## Appendix: Faraday's law for the gate-edge pit

Under reverse bias, a pit at the drain-side gate edge of a nitride transistor can grow by anodic oxidation of the semiconductor. The charge that passes through this reaction fixes the amount of nitride consumed. The pit cross-section then follows from the leakage current per gate width, the time, the molar volume of the nitride and the fraction of the leakage charge that drives the oxidation.

### Premises and conventions

1. **Geometry.** The gate runs along $y$ over a width $W$. At each $y$ the pit has a cross-section $A(y,t)$ in the plane perpendicular to the gate finger. This area counts the nitride that has been consumed, whether its oxide has left the pit or remains in it. The mean cross-section is
$$A(t)=\frac1W\int_0^W A(y,t)\,dy .$$
At $t=0$ there is no pit, so $A(0)=0$.

2. **Current.** $J=I_G/W$ is the magnitude of the gate leakage current per gate width, with unit A/m. Capacitive charging currents are excluded from it.

3. **Cell.** A water film connects the gate metal to the nitride surface at the gate edge. The nitride is the anode and takes up holes from the semiconductor. The gate metal is the cathode and gives electrons to the water. The film stores no net charge.

4. **Reaction.** The nitride is written $\mathrm{MN}$, where M stands for Ga, Al, In or any mixture of them. The metal is trivalent before and after the reaction and ends as $\mathrm{M_2O_3}$. The nitrogen ends as $\mathrm{N_2}$. No nitride is lost by a process without charge transfer.

5. **Material.** The pit lies in a layer of uniform composition with molar volume $V_m$, the volume of one mole of formula units $\mathrm{MN}$.

The symbol $e$ denotes the positive elementary charge, $N_A$ the Avogadro constant and $F=N_Ae$ the Faraday constant.

### Step 1: holes per formula unit

Let one formula unit react with $a$ water molecules and $n$ holes:
$$\mathrm{MN}+a\,\mathrm{H_2O}+n\,h^+\longrightarrow b\,\mathrm{M_2O_3}+c\,\mathrm{N_2}+p\,\mathrm{H^+}.$$
Conservation of metal, nitrogen, oxygen, hydrogen and charge gives, in this order,
$$2b=1,\qquad 2c=1,\qquad a=3b,\qquad p=2a,\qquad n=p .$$
The first two equations give $b=c=\tfrac12$. The third gives $a=\tfrac32$, and the last two give $p=n=3$. Multiplication by two removes the fractions:
$$2\,\mathrm{MN}+3\,\mathrm{H_2O}+6\,h^+\longrightarrow \mathrm{M_2O_3}+\mathrm{N_2}+6\,\mathrm{H^+}.$$
Three holes are therefore consumed per formula unit.

The oxidation numbers lead to the same count. The metal stays at $+3$, while nitrogen goes from $-3$ to $0$, so that three electrons leave each formula unit. In an alloy such as $\mathrm{In}_x\mathrm{Al}_{1-x}\mathrm{N}$ the metal fractions add up to one and both metals are trivalent. The number $n=3$ is thus independent of $x$, and the composition enters the growth law through $V_m$.

### Step 2: the corrosion current is part of the gate current

At the cathode, water is reduced:
$$2\,\mathrm{H_2O}+2\,e^-\longrightarrow \mathrm{H_2}+2\,\mathrm{OH^-}.$$
Three such reactions supply the six electrons that balance the six holes of the anodic reaction. The six $\mathrm{H^+}$ and six $\mathrm{OH^-}$ combine to six water molecules, and the sum of both half-reactions is
$$2\,\mathrm{MN}+3\,\mathrm{H_2O}\longrightarrow\mathrm{M_2O_3}+\mathrm{N_2}+3\,\mathrm{H_2}.$$

Because the film stores no net charge, the cathodic and anodic currents are equal in magnitude. They are one current flowing through two interfaces in series, and it must be counted once. Its electrons enter the film from the gate metal, so it is contained in the gate current.

Let $J_c$ be the part of $J$ that drives the oxidation in the pit. The remainder $J-J_c$ flows in parallel, for instance as electrons that pass directly from the gate into the semiconductor. With both parts flowing in the same direction, $0\le J_c\le J$. The corrosion efficiency is defined as a ratio of charges,
$$\eta=\frac{\int_0^t J_c\,dt'}{\int_0^t J\,dt'},\qquad 0\le\eta\le1 .$$

### Step 3: from charge to cross-section

During $dt$ the charge $J_cW\,dt$ passes through the anodic reaction. Each hole carries the charge $e$, so the number of holes consumed is $J_cW\,dt/e$. Division by three gives the number of formula units, and further division by $N_A$ gives the amount of substance:
$$d\nu=\frac{J_cW\,dt}{3N_Ae}=\frac{J_cW\,dt}{3F}.$$
The volume consumed is $V_m\,d\nu$. By the definition of the mean cross-section it is also $W\,dA$. Equating the two expressions and cancelling $W$ gives
$$\frac{dA}{dt}=\frac{V_mJ_c}{3F}.$$
Integration from $A(0)=0$, together with the definition of $\eta$, yields
$$A(t)=\frac{\eta V_m}{3F}\int_0^tJ(t')\,dt' .$$
For constant leakage the integral is $Jt$, and the growth law becomes
$$\boxed{A=\frac{\eta\,V_m\,J\,t}{3F}}$$

The units confirm the form: $V_mJt/F$ has the unit $(\mathrm{m^3/mol})(\mathrm{C/m})/(\mathrm{C/mol})=\mathrm{m^2}$.

If the leakage varies, $J$ in the boxed law is replaced by its time average. For a linear rise from $J_a$ to $J_b$ during $t$, this average is $(J_a+J_b)/2$. At constant $J$ the area grows linearly in time if $\eta$ is constant.

Solved for the efficiency, the law reads
$$\eta=\frac{3FA}{V_mJt},$$
so that a measured mean cross-section and a recorded leakage charge determine $\eta$. The number of leakage charges that pass per formula unit consumed is $3/\eta$.

### Step 4: the same law from the motion of the pit wall

The charge balance can also be applied locally. Let $j_n$ be the corrosion current per wall area at a point of the pit wall. In the time $dt$ a wall element of area $dS$ loses the volume $V_mj_n\,dS\,dt/(3F)$. The wall therefore recedes along its normal with the speed
$$v_n=\frac{V_mj_n}{3F}.$$
For a pit that is uniform along $y$, the cross-section grows at the rate $\int v_n\,ds$, where $s$ is the arc length along the wall. The mouth of the pit lies in the original surface and contributes no growth. Since $\int j_n\,ds=J_c$,
$$\frac{dA}{dt}=\frac{V_m}{3F}\int j_n\,ds=\frac{V_mJ_c}{3F},$$
in agreement with Step 3. The distribution of $j_n$ determines the shape of the pit, while its integral determines the area.

### Step 5: depth of a V-shaped pit

Depth requires a further premise about shape. Take a symmetric V-shaped pit, uniform along $y$, with depth $d$, opening width $w$ and fixed ratio $r=w/d$. Its area is
$$A=\frac{wd}{2}=\frac{r d^2}{2}.$$
With constant $J$ and $\eta$, the boxed law gives
$$d(t)=\sqrt{\frac{2\eta V_mJt}{3Fr}} .$$

The local law of Step 4 gives the same depth under the premises that the current density is uniform on the two walls and that the tip stays sharp. Each wall has the length $\ell=d\sqrt{1+r^2/4}$, so $j_n=\eta J/(2\ell)$. When the tip moves down at the speed $\dot d$ and the wall directions stay fixed, each wall recedes along its normal at
$$v_n=\frac{r/2}{\sqrt{1+r^2/4}}\,\dot d .$$
Inserting this and $j_n$ into $v_n=V_mj_n/(3F)$ and multiplying by $2\ell$ gives
$$r d\,\dot d=\frac{\eta V_mJ}{3F}.$$
The left side is the time derivative of $r d^2/2$, so integration from $d(0)=0$ returns the depth above. The depth grows as $\sqrt t$ because the same current is spread over walls whose length increases with $d$.

The tip reaches the lower face of a barrier of thickness $b$ when $d=b$, that is, at
$$t_b=\frac{3F r b^2}{2\eta V_mJ}.$$
Doubling the barrier thickness multiplies this time by four, whereas doubling the leakage at fixed $\eta$ halves it. Up to $t_b$ the pit lies in one layer, as premise 5 requires.

### Numerical illustration

Consider a model InAlN/GaN transistor with a constant leakage of 100 µA/mm for 10 h. The InAlN barrier has an assumed molar volume of 13 cm³/mol and an assumed thickness of 10 nm. The assumed corrosion efficiency is 2 × 10⁻¹⁰, and the V-shaped pit has an assumed ratio $r$ = 2.

The leakage charge per gate width is
$$Q'=Jt,$$
which amounts to 3600 C/m. If all of this charge oxidised nitride, the consumed cross-section would be $V_mQ'/(3F)$ = 0.162 mm². Multiplication by the assumed efficiency gives the cross-section of the model pit:

**$A$ = 32.3 nm².**

The corresponding depth is 5.69 nm and the opening width is 11.4 nm. The depth is smaller than the barrier thickness, so the use of a single molar volume is consistent. For each formula unit consumed, 1.50 × 10¹⁰ elementary charges of leakage pass through the gate. With leakage and efficiency unchanged, the tip reaches the lower face of the barrier after a total time $t_b$ = 30.9 h.

The pit depth $d$ is plotted against time for the leakage of the model transistor and for one half and one quarter of it, with $\eta$ = 2 × 10⁻¹⁰, $V_m$ = 13 cm³/mol and $r$ = 2 held fixed. Each curve rises steeply at first and then flattens, as the $\sqrt t$ law requires. At the full leakage the tip arrives at the lower face of the barrier at the right edge of the plot, while at one quarter of the leakage the pit is only half as deep.

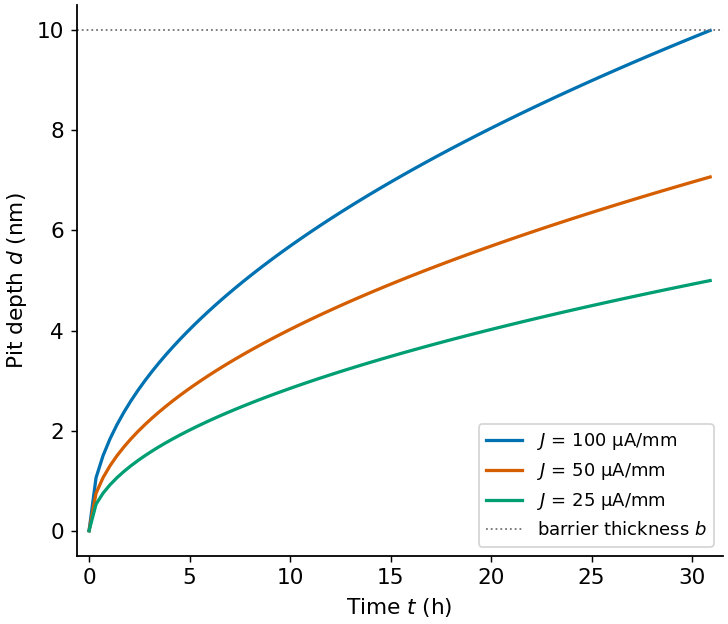

